Kapitza-Dirac diffraction in the Raman-Nath regime

Conventions. I send an atom of mass M through a standing light wave along x, with wavelength λ, wave number k = 2π/λ and angular frequency ω_L. The intensity seen by the atom has an envelope f(t), even in t, with 0 ≤ f ≤ 1 and f(0) = 1. I define the pulse duration as τ = ∫ f dt, where time integrals without limits run from −∞ to ∞. A rectangular pulse has f = 1 for |t| < τ/2 and f = 0 outside. The recoil energy is E_r = ħ²k²/(2M), and ω_r = E_r/ħ. Detunings and Rabi frequencies are angular frequencies, and J_n is the Bessel function of the first kind.

Problem 1. The potential made by the light

I take a two-level atom with transition frequency ω₀, decay rate Γ and detuning Δ = ω_L − ω₀ > 0. Its Rabi frequency is Ω(x,t) = Ω₀ √f(t) sin kx. What potential does an atom that enters in the ground state feel, and at what rate does it scatter photons?

Solution. I assume Ω₀ ≪ Δ, Γ ≪ Δ and Δ ≪ ω_L, and I use the dipole and rotating-wave approximations. In the frame rotating at ω_L, with ground state |g⟩ and excited state |e⟩, the internal Hamiltonian is

H_int = −ħΔ |e⟩⟨e| + (ħΩ/2)(|e⟩⟨g| + |g⟩⟨e|).

Its eigenvalues solve E(E + ħΔ) = ħ²Ω²/4. The branch that joins the ground state as Ω → 0 is

E = (ħ/2)[√(Δ² + Ω²) − Δ] = ħΩ²/(4Δ) − ħΩ⁴/(16Δ³) + …   (1)

The other branch lies at least ħΔ away. I assume that Δτ ≫ 1, that f changes little in a time 1/Δ, and that k|v_x| ≪ Δ for the velocities v_x along the wave, so that the atom follows the branch (1) adiabatically. For a rectangular pulse I take the edges to be long compared with 1/Δ and short compared with τ. The leading term of (1) is then the potential for the motion:

U(x,t) = U₀ f(t) sin²kx,   U₀ = ħΩ₀²/(4Δ).   (2)

The second term of (1) is smaller than the first by the factor Ω²/(4Δ²). In the eigenvector, the ratio of excited to ground amplitude is 2E/(ħΩ), or Ω/(2Δ) to leading order. The excited population is therefore Ω²/(4Δ²), and the rate of spontaneous emission is

R = ΓΩ²/(4Δ²) = (Γ/Δ) U(x,t)/ħ.   (3)

From here on I treat the motion as coherent, with the premise that the time integral of R is much less than 1.

Problem 2. The ladder of momenta

The atom enters as a plane wave with zero momentum along x and evolves under H = p²/(2M) + U(x,t). Which momenta can it reach, and what equations do their amplitudes obey?

Solution. I write the grating as

sin²kx = 1/2 − [exp(2ikx) + exp(−2ikx)]/4.

The constant gives a phase common to all components. Each exponential shifts the momentum by 2ħk, and the kinetic energy leaves the momentum unchanged. Starting from zero, the atom is thus confined to the momenta p_n = 2nħk with integer n.

I measure the accumulated pulse area by

Θ(t) = (U₀/2ħ) ∫ f(t′) dt′, taken from −∞ to t,

and call its final value

θ = U₀τ/(2ħ).   (4)

Order n has kinetic energy 4n²E_r. I take the free evolution and the common phase out of the amplitudes by writing

ψ(x,t) = exp(−iΘ) Σ_n b_n(t) exp(−4iω_r n²t) exp(2inkx).

The mean of |ψ|² over one period λ/2 is normalised to 1, so order n has the population P_n = |b_n|². I insert ψ into the Schrödinger equation and compare coefficients of exp(2inkx). With n² − (n−1)² = 2n − 1 and n² − (n+1)² = −(2n + 1), this gives

db_n/dt = (iU₀f/4ħ) [exp(4iω_r(2n−1)t) b_(n−1) + exp(−4iω_r(2n+1)t) b_(n+1)].   (5)

Initially b₀ = 1 and all other amplitudes vanish. The mass enters (5) through the two phase factors and nowhere else. Once f has dropped to zero the b_n are constant, so the free flight after the pulse preserves the populations.

Problem 3. The phase grating

The Raman-Nath approximation consists in dropping the kinetic energy during the pulse, which means setting ω_r = 0 in (5). What are the populations in this approximation, and how many photons does the atom scatter?

Solution. Without the kinetic term the Schrödinger equation is iħ ∂ψ/∂t = U(x,t)ψ, and I can integrate it at each x separately:

ψ(x,t) = exp(−2iΘ sin²kx) = exp(−iΘ) exp(iΘ cos 2kx).   (6)

The density |ψ|² stays uniform while the phase acquires a periodic modulation: the pulse is a phase grating. The Jacobi-Anger expansion,

exp(iΘ cos φ) = Σ_n iⁿ J_n(Θ) exp(inφ),

taken at φ = 2kx, gives the amplitudes. I call them a_n to keep them apart from the solution b_n of the full equation (5):

a_n = iⁿ J_n(Θ).   (7)

As a check I return to the ladder. For ω_r = 0, and with dΘ/dt = U₀f/(2ħ), equation (5) becomes da_n/dΘ = (i/2)(a_(n−1) + a_(n+1)). Inserting (7) turns this into the Bessel recurrence 2J_n′ = J_(n−1) − J_(n+1). The initial condition holds too, since J₀(0) = 1 and J_n(0) = 0 for n ≠ 0.

After the pulse, the momentum 2nħk therefore has the population

P_n = J_n²(θ) = J_n²(U₀τ/2ħ).   (8)

The depth, duration and shape of the pulse enter through the single number θ. Because J_(−n) = (−1)ⁿ J_n, the pattern is symmetric, P_(−n) = P_n. For θ ≪ 1 each of the two first orders holds θ²/4 to leading order. The undeflected order is first emptied at the first zero of J₀, θ = 2.405.

For the scattering I average (3) over the uniform density, which replaces sin²kx by 1/2, and integrate over time. The mean number of spontaneously emitted photons is

N = (Γ/Δ) U₀τ/(2ħ) = θΓ/Δ.   (9)

At fixed θ, I can thus reduce N by raising the detuning, provided I raise Ω₀² in proportion.

Problem 4. The width of the pattern

What is the rms momentum of the distribution (8), and how does it compare with the impulse given to a classical particle held at a fixed position?

Solution. The a_n are the Fourier coefficients of χ(φ) = exp(iΘ cos φ). Parseval's theorem equates Σ|a_n|² with the mean of |χ|² over a period, so Σ J_n² = 1. The symmetry of the pattern gives Σ n J_n² = 0. The derivative dχ/dφ = −iΘ sin φ χ has the Fourier coefficients i n a_n, and Parseval's theorem applied to it gives

Σ_n n² J_n²(Θ) = Θ² ⟨sin²φ⟩ = Θ²/2.   (10)

With p_n = 2nħk and Θ = θ, the mean momentum vanishes and the rms momentum is

p_rms = 2ħk θ/√2 = √2 ħkθ = kU₀τ/√2.   (11)

A classical particle held at x feels the force −∂U/∂x = −kU₀ f sin 2kx and receives the impulse −kU₀τ sin 2kx. For uniformly distributed x, the rms impulse is kU₀τ/√2, equal to (11) at every θ. The largest classical impulse is kU₀τ = 2ħkθ, which on the ladder corresponds to |n| = θ.

Problem 5. How short the pulse must be

I want an upper bound on the error made by dropping the kinetic energy, and from it a sufficient condition on τ.

Solution. I collect the amplitudes into vectors b and a, with the norm ‖b‖² = Σ|b_n|². Equation (5) has the form db/dt = −iK(t)b with a Hermitian matrix K. The approximate amplitudes obey da/dt = −iK₀(t)a, where K₀ is K with both phase factors replaced by 1. The difference ξ = b − a starts at zero and obeys

dξ/dt = −iKξ − i(K − K₀)a.

The first term conserves the norm because K is Hermitian. Hence ‖ξ‖ grows at a rate no larger than ‖(K − K₀)a‖.

The vector (K − K₀)a is the sum of two parts. In one, each amplitude a_m is moved up a rung and multiplied by exp(4iω_r(2m+1)t) − 1. In the other, it is moved down a rung and multiplied by exp(−4iω_r(2m−1)t) − 1. Both carry a prefactor of modulus U₀f/(4ħ). I use |exp(iy) − 1| ≤ |y| for real y, together with the sums of Problem 4, which give

Σ_m (2m ± 1)² |a_m|² = 1 + 2Θ² ≤ 1 + 2θ².

Each part then has a norm of at most (U₀ω_r/ħ) f |t| √(1 + 2θ²). I add the two by the triangle inequality and integrate over time. The final distance δ = ‖ξ(∞)‖ satisfies

δ ≤ (2U₀ω_r/ħ) √(1 + 2θ²) ∫ f |t| dt.

The prefactor defines a time,

t_c = ħ/(2√(U₀E_r)),   (12)

and since 1/t_c² = 4U₀ω_r/ħ, the bound becomes

δ ≤ [√(1 + 2θ²)/(2t_c²)] ∫ f |t| dt.   (13)

To pass to populations, I note that |b_n|² and |a_n|² differ by at most |ξ_n|(|b_n| + |a_n|). Both b and a have unit norm, so the Cauchy-Schwarz inequality gives

Σ_n |P_n − J_n²(θ)| ≤ 2δ,   (14)

where P_n now denotes the populations with the kinetic energy kept. For a rectangular pulse ∫ f |t| dt = τ²/4, and

δ ≤ (1/8) √(1 + 2θ²) (τ/t_c)².   (15)

For a rectangular pulse, or any envelope with ∫ f |t| dt of order τ², a sufficient condition for (8) is therefore

(τ/t_c)² √(1 + 2θ²) ≪ 1.   (16)

For θ of order 1 or less, this is τ ≪ ħ/(2√(U₀E_r)). For θ ≫ 1, it tightens to τ ≪ t_c/√θ. From (4) and (12) I also have (τ/t_c)² = 8θω_rτ, so I can meet (16) at any chosen θ by making the pulse shorter and deeper.

I can read both factors in (16) mechanically. Near a minimum the potential at f = 1 is U₀k²x², with the oscillation frequency √(2U₀k²/M) = 1/t_c. During a rectangular pulse, a classical particle starting from rest moves by at most kU₀τ²/(2M), which changes the grating phase 2kx by at most (τ/t_c)²/2. Thus τ ≪ t_c keeps its displacement small compared with the grating period. An atom in the order |n| = θ accumulates in the time τ the kinetic phase 4ω_rθ²τ = θ(τ/t_c)²/2, and keeping this phase small gives the tighter condition at large θ.

Problem 6. From a pulse to a beam crossing

An atom moves with velocity v along z through the axis of a standing wave with plane wavefronts and the intensity profile exp(−2z²/w²). What are τ and the error bound? What changes if the trajectory is tilted by a small angle β towards x?

Solution. I assume Mv²/2 ≫ U₀ and treat the longitudinal motion as classical and uniform, z = vt. The envelope is then

f(t) = exp(−2v²t²/w²) = exp(−πt²/τ²),   τ = √(π/2) w/v.   (17)

Equations (8) and (11) hold with this τ, since I derived them for a general envelope. The integral in (13) is now τ²/π, so

δ ≤ (1/2π) √(1 + 2θ²) (τ/t_c)².   (18)

For small deflections, order n leaves at the angle nα to the incident direction, with

α = 2ħk/(Mv).   (19)

A tilted trajectory has the transverse velocity u = βv. In the frame moving with this velocity the atom has no initial momentum along x, and the potential is U₀f sin²(kx + kut). Dropping the kinetic energy in that frame, I find ψ = exp(−iΦ) after the pulse, with

Φ(x) = (U₀/2ħ) ∫ f [1 − cos(2kx + 2kut)] dt = θ − θ_β cos 2kx.

The term in sin 2kut has integrated to zero because f is even. The remaining Gaussian integral gives

θ_β = (U₀/2ħ) ∫ f cos(2kut) dt = θ exp(−k²u²τ²/π) = θ exp(−k²w²β²/2).   (20)

The populations are J_n²(θ_β), now at the momenta Mu + 2nħk. The modulation falls to 1/e of its value at normal incidence when β reaches β₀ = √2/(kw).

Problem 7. A sodium beam in a near-resonant standing wave

Sodium atoms of mass 23 amu cross a standing wave of wavelength 589 nm. I model the atom as a two-level system with an assumed decay rate Γ/2π = 10 MHz. I also assume a detuning Δ/2π = 5 GHz, a peak Rabi frequency Ω₀/2π = 700 MHz, a beam radius w = 20 µm, a velocity v = 1000 m/s and incidence angles within ±1.0 × 10⁻⁵ rad of the normal. Results that depend on these assumed values belong to the model. What is the diffraction pattern, and are the premises met?

Solution. The mass and wavelength fix the recoil velocity ħk/M = 2.95 cm/s and the recoil frequency E_r/h = 25.0 kHz. Equation (2) gives the depth U₀/h = 24.5 MHz, or U₀ = 980 E_r. Equation (17) gives τ = 25.1 ns, and (4) gives

θ = 1.929.

I first check the premises of Problems 1 and 6. The ratio Δ/ω_L is 9.8 × 10⁻⁶, the product Δτ is 787, and U₀/(Mv²/2) is 8.5 × 10⁻⁷. At the rms velocity from (11), k|v_x|/Δ is 2.7 × 10⁻⁵. The peak excited population is Ω₀²/(4Δ²) = 0.0049. Since ∫ f² dt = τ/√2, the second term of (1) would change the phase at an antinode by √2 θ Ω₀²/(4Δ²) = 0.013 rad. Equation (9) gives N = 0.0039 scattered photons per atom.

Next I check the Raman-Nath condition. Equation (12) gives t_c = 102 ns, so τ/t_c = 0.247. For the Gaussian crossing, (18) gives δ ≤ 0.028. By (14), the absolute errors that dropping the kinetic energy causes in the populations add up to no more than 0.056.

For a direct comparison I also solve the ladder with the kinetic energy kept, for a rectangular pulse of the same U₀ and τ. Apart from the common constant U₀/2, its Hamiltonian has the diagonal elements 4n²E_r and the elements −U₀/4 between neighbouring orders. I truncate it at |n| = 8 and take the matrix exponential. The populations below apply to each sign of n separately.

|n|    J_n²(θ)    rectangular pulse, kinetic energy kept
0      0.07011    0.07012
1      0.33672    0.33673
2      0.11340    0.11339
3      0.01390    0.01389
4      0.00089    0.00089

For this rectangular pulse the computed distance is δ = 0.0060, below the bound 0.022 from (15). Its rms momentum differs from (11) by the fraction 5.9 × 10⁻⁵.

By (19), neighbouring orders are separated by α = 5.89 × 10⁻⁵ rad. This exceeds the full spread of incidence angles, 2.0 × 10⁻⁵ rad, so the orders separate in the far field. The acceptance angle is β₀ = 0.00663 rad, and by (20) the most tilted atoms see θ reduced by the fraction 2.3 × 10⁻⁶. Since θ is proportional to Ω₀², raising Ω₀/2π to 782 MHz would empty the central order in (8).

The plot below shows the populations J_n²(θ) of (8) against θ for |n| ≤ 3: as θ grows, the central order drains and the higher orders reach their maxima one after another. The vertical lines mark the model sodium beam at θ = 1.929, just past the maximum of the first orders, and the empty central order at θ = 2.405. The points are the tabulated populations for the rectangular pulse with the kinetic energy kept, and at τ/t_c = 0.247 they cannot be told from the curves on this scale.

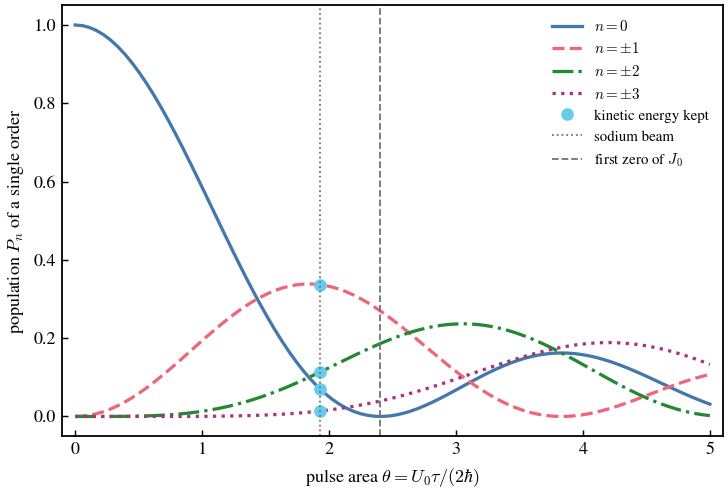

At the assumed Ω₀, the model sodium beam splits into orders spaced by 2ħk/M = 5.89 cm/s in transverse velocity. The two first orders are the strongest, with 33.7 percent of the atoms each, while 7.01 percent remain undeflected. The rms momentum is p_rms = kU₀τ/√2 = 2.73 ħk, which corresponds to a transverse velocity of 8.04 cm/s and an rms deflection of 8.04 × 10⁻⁵ rad.